# Why does symmetry factorise the Hückel secular determinant?

**Question.** I am told that "by symmetry" the $10\times10$ Hückel determinant of naphthalene collapses to

$$P(x)=(x^2-1)(x^2-x-1)(x^2+x-1)(x^2-x-3)(x^2+x-3).$$

Why should a symmetry of the molecule turn a determinant into a product? How do I write down the smaller determinants, and where do the factors of $\sqrt2$ in them come from? I would also like to see the method carried through for fulvene, whose six π centres are supposed to split as 4 + 2 rather than 3 + 3.

---

**Answer.**

A symmetry of the carbon skeleton commutes with the Hückel matrix. The matrix therefore has no elements between combinations of orbitals that belong to different symmetry types. In a basis of such combinations it is block diagonal, and the determinant of a block-diagonal matrix is the product of the determinants of its blocks.

## 1. Premises and conventions

1. The molecule has a planar skeleton of $N$ carbon atoms. Atom $r$ carries one real p orbital $\phi_r$ perpendicular to the plane, and all positive lobes point to the same side. These orbitals are taken as orthonormal.
2. The one-electron Hamiltonian has the matrix elements $H_{rr}=\alpha$, $H_{rs}=\beta<0$ if $r$ and $s$ are bonded, and $H_{rs}=0$ otherwise.
3. Each carbon supplies one π electron. In the ground state the electrons fill the lowest orbitals, two to an orbital, and $E_\pi$ is the sum of their orbital energies.

By premise 2,

$$H=\alpha I+\beta A,$$

where $I$ is the unit matrix and $A$ is the adjacency matrix: $A_{rs}=1$ for a bonded pair and $0$ otherwise. It is real and symmetric.

For a molecular orbital $\psi=\sum_r c_r\phi_r$, making the energy $\mathbf c^{T}H\mathbf c/\mathbf c^{T}\mathbf c$ stationary gives $H\mathbf c=E\mathbf c$. I write

$$E=\alpha+x\beta ,$$

so that $x>0$ means bonding and the largest $x$ is the lowest level. The eigenvalue problem becomes $A\mathbf c=x\mathbf c$. Since $H-EI=-\beta(xI-A)$, the secular determinant is

$$\det(H-EI)=(-\beta)^N P(x),\qquad P(x)=\det(xI-A). \tag{1}$$

The levels are the roots of $P$.

## 2. A symmetry commutes with the matrix

Call a permutation $g$ of the atoms a symmetry if it maps bonded pairs to bonded pairs and unbonded pairs to unbonded pairs:

$$A_{g(r)\,g(s)}=A_{rs}. \tag{2}$$

Let $R$ be the matrix that sends $\phi_r$ to $\phi_{g(r)}$. Its columns are the unit vectors in a different order, so $R^TR=I$. Multiplying out gives $(R^TAR)_{rs}=A_{g(r)g(s)}$. Condition (2) thus says $R^TAR=A$, or

$$AR=RA. \tag{3}$$

By a *mirror* I mean a reflection that maps the skeleton onto itself, in a plane perpendicular to the molecular plane. It carries each p orbital into the p orbital of the image atom with the positive lobe on the same side, so it acts as such a matrix $R$, with $R^2=I$. Reflection in the molecular plane reverses every $\phi_r$ and acts as $-I$, so it does not distinguish one π orbital from another.

Because $R^2=I$, every vector is the sum of an even and an odd part:

$$\mathbf c=\mathbf c_++\mathbf c_-,\qquad \mathbf c_\pm=\tfrac12(I\pm R)\,\mathbf c,\qquad R\,\mathbf c_\pm=\pm\mathbf c_\pm .$$

For any even vector $\mathbf y$ and any odd vector $\mathbf z$,

$$\mathbf y^TA\,\mathbf z=\mathbf y^TR^TAR\,\mathbf z=(R\mathbf y)^TA\,(R\mathbf z)=-\,\mathbf y^TA\,\mathbf z .$$

A number equal to its own negative is zero. Hence **the Hückel matrix does not connect even with odd combinations**.

## 3. The blocks for one mirror

Let the mirror exchange $m$ pairs of atoms $i\leftrightarrow i'$ and leave in place $f$ atoms, labelled $k$ or $l$, so that $N=2m+f$. By (2), all elements of $A$ are contained in four smaller matrices:

$$B_{ij}=A_{ij}=A_{i'j'},\qquad C_{ij}=A_{ij'}=A_{i'j},$$

$$D_{ik}=A_{ik}=A_{i'k},\qquad F_{kl}=A_{kl}.$$

Here $B$ holds the bonds within one half, $C$ the bonds that cross the mirror, $D$ the bonds from one half to atoms on the mirror, and $F$ the bonds among atoms on the mirror.

The normalised even and odd parts of $\phi_i$ are

$$s_i=\frac{\phi_i+\phi_{i'}}{\sqrt2},\qquad a_i=\frac{\phi_i-\phi_{i'}}{\sqrt2}.$$

An orbital $\phi_k$ on the mirror is already even and has no odd part. There are therefore $m+f$ even functions and $m$ odd ones, and together they form an orthonormal basis. The matrix elements in this basis follow by expanding each function:

$$\begin{aligned}
\langle s_i|A|s_j\rangle&=\tfrac12\left(A_{ij}+A_{ij'}+A_{i'j}+A_{i'j'}\right)=B_{ij}+C_{ij},\\
\langle a_i|A|a_j\rangle&=\tfrac12\left(A_{ij}-A_{ij'}-A_{i'j}+A_{i'j'}\right)=B_{ij}-C_{ij},\\
\langle s_i|A|\phi_k\rangle&=\tfrac1{\sqrt2}\left(A_{ik}+A_{i'k}\right)=\sqrt2\,D_{ik}.
\end{aligned}$$

The last line is the origin of the $\sqrt2$: two equal bonds add, and the normalisation divides their sum by $\sqrt2$. The elements between even and odd functions vanish by section 2.

Let $U$ be the orthogonal matrix whose columns are the $s_i$, the $\phi_k$ and the $a_i$, in that order. Then

$$U^TAU=\begin{pmatrix}A_+&0\\0&A_-\end{pmatrix},\qquad
A_+=\begin{pmatrix}B+C&\sqrt2\,D\\ \sqrt2\,D^T&F\end{pmatrix},\qquad A_-=B-C. \tag{4}$$

The change of basis leaves $P$ unchanged, because $\det U^T\det U=1$ gives

$$\det(xI-U^TAU)=\det\!\left[U^T(xI-A)\,U\right]=\det(xI-A).$$

The determinant of the block-diagonal matrix is the product over its blocks, so

$$\boxed{P(x)=P_+(x)\,P_-(x),\qquad P_\pm(x)=\det(xI-A_\pm),} \tag{5}$$

with degrees $m+f$ and $m$. Equation (4) gives these rules:

- A bond within one half enters both blocks as $1$.
- A bond across the mirror, from $i$ to $j'$, adds $+1$ to the element $ij$ in the even block and $-1$ in the odd block. For a bond from an atom to its own image, this is that atom's diagonal element.
- A bond from a paired atom to an atom on the mirror enters the even block as $\sqrt2$.
- A bond between two atoms on the mirror enters the even block as $1$.
- Atoms on the mirror, and their bonds, are absent from the odd block.

## 4. Any symmetry group

Now let the symmetries form a finite group $G$ of order $|G|$, with matrices $R(g)$ that each obey (3). A unitary representation of a finite group decomposes, over the complex numbers, into irreducible ones. Let the irreducible representation $\Gamma$, of dimension $d_\Gamma$, occur $n_\Gamma$ times. Choose an orthonormal basis $|\Gamma,i,\mu\rangle$, where $i=1,\dots,n_\Gamma$ counts the copies and $\mu=1,\dots,d_\Gamma$ the partners within a copy, such that all copies transform with the same unitary matrices $T^\Gamma(g)$.

Let $X$ be the part of $A$ that connects copy $j$ of $\Gamma'$ to copy $i$ of $\Gamma$. Equation (3) requires

$$T^\Gamma(g)\,X=X\,T^{\Gamma'}(g)\quad\text{for every }g.$$

By Schur's lemma, $X$ is zero if $\Gamma$ and $\Gamma'$ are inequivalent, and a multiple of the unit matrix if they are the same. Calling that multiple $(M_\Gamma)_{ij}$,

$$\langle\Gamma,i,\mu|A|\Gamma',j,\nu\rangle=\delta_{\Gamma\Gamma'}\,\delta_{\mu\nu}\,(M_\Gamma)_{ij}.$$

Sorting the basis by $\Gamma$ and $\mu$ produces $d_\Gamma$ identical blocks $M_\Gamma$ of size $n_\Gamma\times n_\Gamma$ for each $\Gamma$. The determinant argument of section 3, with a unitary $U$, then gives

$$\boxed{P(x)=\prod_\Gamma\left[\det(xI-M_\Gamma)\right]^{d_\Gamma}.} \tag{6}$$

Each root of the block $M_\Gamma$ is thus at least $d_\Gamma$-fold degenerate.

The block sizes follow from traces. The trace of $R(g)$ is the number $f(g)$ of atoms that $g$ leaves in place. It also equals $\sum_\Gamma n_\Gamma\chi_\Gamma(g)$, where $\chi_\Gamma=\operatorname{tr}T^\Gamma$ is the character. The orthogonality of characters gives

$$n_\Gamma=\frac1{|G|}\sum_g\chi_\Gamma(g)^*\,f(g). \tag{7}$$

For one mirror this is $n_\pm=(N\pm f)/2$, which reproduces $m+f$ and $m$.

**Range of validity.** The factorisation used two properties of $A$: it is real and symmetric, and it obeys (2). Equations (4) to (6) therefore hold with unequal diagonal elements and unequal bond strengths too, provided that symmetry-related atoms and bonds have equal values. If the overlap matrix $S$ differs from $I$ but obeys (2), the same steps apply to $H-ES$ and factorise $\det(H-ES)$ into blocks of the same sizes.

## 5. The naphthalene polynomial

Number the perimeter in the order 1, 2, 3, 4, 10, 5, 6, 7, 8, 9, with 9–10 the central bond. There are two commuting mirrors:

- $R_1$ contains the central bond. It exchanges 1↔8, 2↔7, 3↔6 and 4↔5, and fixes 9 and 10.
- $R_2$ bisects the central bond. It exchanges 1↔4, 2↔3, 5↔8, 6↔7 and 9↔10.

The group $\{I,R_1,R_2,R_1R_2\}$ has four one-dimensional representations, with characters $(1,p,q,pq)$, where $p=\pm1$ and $q=\pm1$ are the parities under $R_1$ and $R_2$. The four operations fix 10, 2, 0 and 0 atoms. Equation (7) gives $n_{pq}=(10+2p)/4$, so the blocks have sizes 3, 3, 2 and 2.

Applying the projector $\tfrac14(I+pR_1)(I+qR_2)$ to $\phi_1$, $\phi_2$ and $\phi_9$ and normalising gives

$$\begin{aligned}
u&=\tfrac12(\phi_1+q\phi_4+p\phi_8+pq\,\phi_5),\\
v&=\tfrac12(\phi_2+q\phi_3+p\phi_7+pq\,\phi_6),\\
w&=\tfrac1{\sqrt2}(\phi_9+q\phi_{10})\qquad(p=+1).
\end{aligned}$$

For $p=-1$ the projection of $\phi_9$ vanishes and there is no $w$. The matrix $A$ replaces each orbital by the sum of its neighbours, so

$$Au=v+\frac{1+p}{\sqrt2}\,w,\qquad Av=u+qv,\qquad Aw=\sqrt2\,u+qw .$$

The blocks are

$$M_{+,q}=\begin{pmatrix}0&1&\sqrt2\\1&q&0\\ \sqrt2&0&q\end{pmatrix},\qquad M_{-,q}=\begin{pmatrix}0&1\\1&q\end{pmatrix},$$

and their determinants are

$$\begin{aligned}
\det(xI-M_{+,q})&=x(x-q)^2-(x-q)-2(x-q)=(x-q)(x^2-qx-3),\\
\det(xI-M_{-,q})&=x^2-qx-1 .
\end{aligned}$$

Multiplying over $q=\pm1$ gives the polynomial in the question:

$$P(x)=(x^2-1)(x^2-x-1)(x^2+x-1)(x^2-x-3)(x^2+x-3).$$

Its five quadratic factors are not five symmetry blocks. The factor $x^2-1$ collects one root from each $3\times3$ block. These roots split off because $v$ and $w$ have the same diagonal element and are not coupled to each other, so that $A(\sqrt2\,v-w)=q(\sqrt2\,v-w)$.

The ten roots are $\pm(\sqrt{13}+1)/2$, $\pm(\sqrt5+1)/2$, $\pm(\sqrt{13}-1)/2$, $\pm1$ and $\pm(\sqrt5-1)/2$. The ten electrons fill the five levels with positive $x$, giving

$$E_\pi=10\alpha+2\left(1+\sqrt5+\sqrt{13}\right)\beta=10\alpha+13.683\,\beta .$$

## 6. Numerical illustration: fulvene

Number the ring atoms 1 to 5 and attach the exocyclic carbon 6 to atom 5. The bonds are 1–2, 2–3, 3–4, 4–5, 5–1 and 5–6. The mirror contains the bond 5–6 and bisects the bond 2–3. It exchanges 1↔4 and 2↔3 and fixes 5 and 6, so $m=2$ and $f=2$. **The split is 4 + 2 because both atoms on the mirror belong to the even block.**

**The blocks.** The paired functions are

$$s_1,\,a_1=\frac{\phi_1\pm\phi_4}{\sqrt2},\qquad s_2,\,a_2=\frac{\phi_2\pm\phi_3}{\sqrt2}.$$

The bond 1–2 lies within one half, the bond 2–3 joins an atom to its image, the bond 1–5 reaches the mirror, and the bond 5–6 lies in it. In the bases $(s_1,s_2,\phi_5,\phi_6)$ and $(a_1,a_2)$, equation (4) gives

$$A_+=\begin{pmatrix}0&1&\sqrt2&0\\1&1&0&0\\ \sqrt2&0&0&1\\0&0&1&0\end{pmatrix},\qquad A_-=\begin{pmatrix}0&1\\1&-1\end{pmatrix}.$$

The odd block has

$$P_-(x)=x(x+1)-1=x^2+x-1,$$

with roots $(-1\pm\sqrt5)/2$.

In the order $s_2,s_1,\phi_5,\phi_6$ the matrix $xI-A_+$ is tridiagonal. Expanding each of its leading minors $\Delta_n$ along the last row gives

$$\begin{aligned}
\Delta_1&=x-1,\\
\Delta_2&=x\Delta_1-1=x^2-x-1,\\
\Delta_3&=x\Delta_2-2\Delta_1=x^3-x^2-3x+2,\\
P_+=\Delta_4&=x\Delta_3-\Delta_2=x^4-x^3-4x^2+3x+1 .
\end{aligned}$$

Since $P_+(1)=0$, the factor $x-1$ divides out, and (5) becomes

$$P(x)=\underbrace{(x-1)(x^3-4x-1)}_{\text{even}}\;\underbrace{(x^2+x-1)}_{\text{odd}}=x^6-6x^4+8x^2-2x-1 .$$

To solve the cubic, put $x=(4/\sqrt3)\cos\theta$. With $4\cos^3\theta-3\cos\theta=\cos3\theta$, the equation $x^3-4x=1$ becomes $\cos3\theta=3\sqrt3/16$. Its roots are

$$x=\frac4{\sqrt3}\cos\left(\frac13\arccos\frac{3\sqrt3}{16}-\frac{2\pi n}{3}\right),\qquad n=0,1,2 .$$

**The orbitals.** The equation $A\mathbf c=x\mathbf c$ says that $x\,c_r$ is the sum of the coefficients on the neighbours of $r$. An even orbital has $c_4=c_1$ and $c_3=c_2$. Atoms 2, 1 and 6 then give $xc_2=c_1+c_2$, $xc_1=c_2+c_5$ and $xc_6=c_5$. No root is zero, because $P_+(0)=1$, so

$$c_1:c_2:c_5:c_6=(x-1):1:(x^2-x-1):\frac{x^2-x-1}{x}.$$

The remaining equation, $xc_5=2c_1+c_6$, is equivalent to $P_+(x)=0$. An odd orbital has $c_4=-c_1$, $c_3=-c_2$ and $c_5=c_6=0$, and atom 1 gives $c_2=xc_1$. Normalising with $2c_1^2+2c_2^2+c_5^2+c_6^2=1$ gives the following orbitals, in order of rising energy.

| Orbital | Parity | $x$ | $c_1$ | $c_2$ | $c_5$ | $c_6$ | Electrons |
|---|---|---|---|---|---|---|---|
| $\psi_1$ | even | 2.115 | 0.429 | 0.385 | 0.523 | 0.247 | 2 |
| $\psi_2$ | even | 1 | 0 | 1/2 | −1/2 | −1/2 | 2 |
| $\psi_3$ | odd | 0.618 | 0.602 | 0.372 | 0 | 0 | 2 |
| $\psi_4$ | even | -0.254 | -0.351 | 0.280 | -0.190 | 0.749 | 0 |
| $\psi_5$ | odd | -1.618 | 0.372 | -0.602 | 0 | 0 | 0 |
| $\psi_6$ | even | -1.861 | -0.439 | 0.153 | 0.664 | -0.357 | 0 |

The six roots sum to $\operatorname{tr}A=0$. Their squares sum to $\operatorname{tr}A^2=12$, twice the number of bonds.

Compared with its two factors $P_+$ and $P_-$, plotted with it against $x$, the full polynomial $P$ of fulvene crosses zero exactly where one of them does. Four of its six zeros come from the even block and two from the odd block. The highest occupied level, $x_3=0.618$, is a zero of $P_-$, and the lowest empty one, $x_4=-0.254$, is a zero of $P_+$.

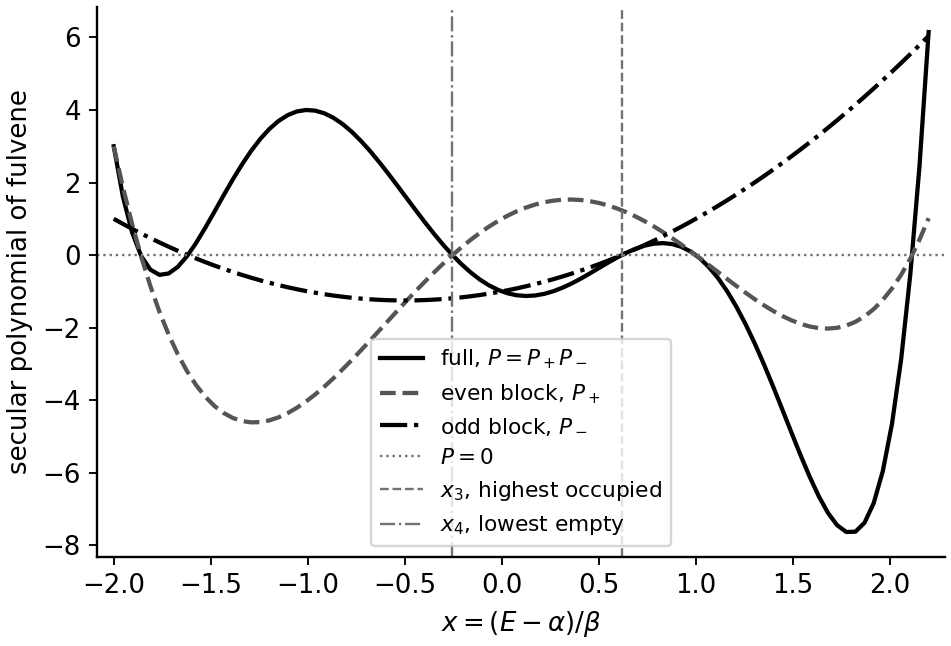

**Energies.** With $x_j$ the root belonging to $\psi_j$, the six electrons have

$$E_\pi=6\alpha+2(x_1+x_2+x_3)\beta=6\alpha+7.466\,\beta .$$

An isolated double bond has $P=x^2-1$ and $E_\pi=2\alpha+2\beta$, so fulvene lies $1.466\,|\beta|$ below three of them. The highest occupied orbital is odd and the lowest empty one is even. Their separation is $(x_3-x_4)|\beta|=0.872\,|\beta|$. For an assumed model parameter $|\beta|=2.5$ eV, the orbital gap of the model is 2.18 eV.

**Populations.** The π population of atom $r$ is $\rho_r=2\sum c_r^2$, summed over the three occupied orbitals:

$$\rho_1=\rho_4=1.092,\qquad \rho_2=\rho_3=1.073,\qquad \rho_5=1.047,\qquad \rho_6=0.622.$$

These add up to six. The odd orbital $\psi_3$ vanishes on the mirror, so $\rho_5$ and $\rho_6$ come entirely from the $4\times4$ block. In this model the exocyclic carbon carries a net π charge of $1-\rho_6=+0.378$ elementary charges, and the ring carries the equal negative charge.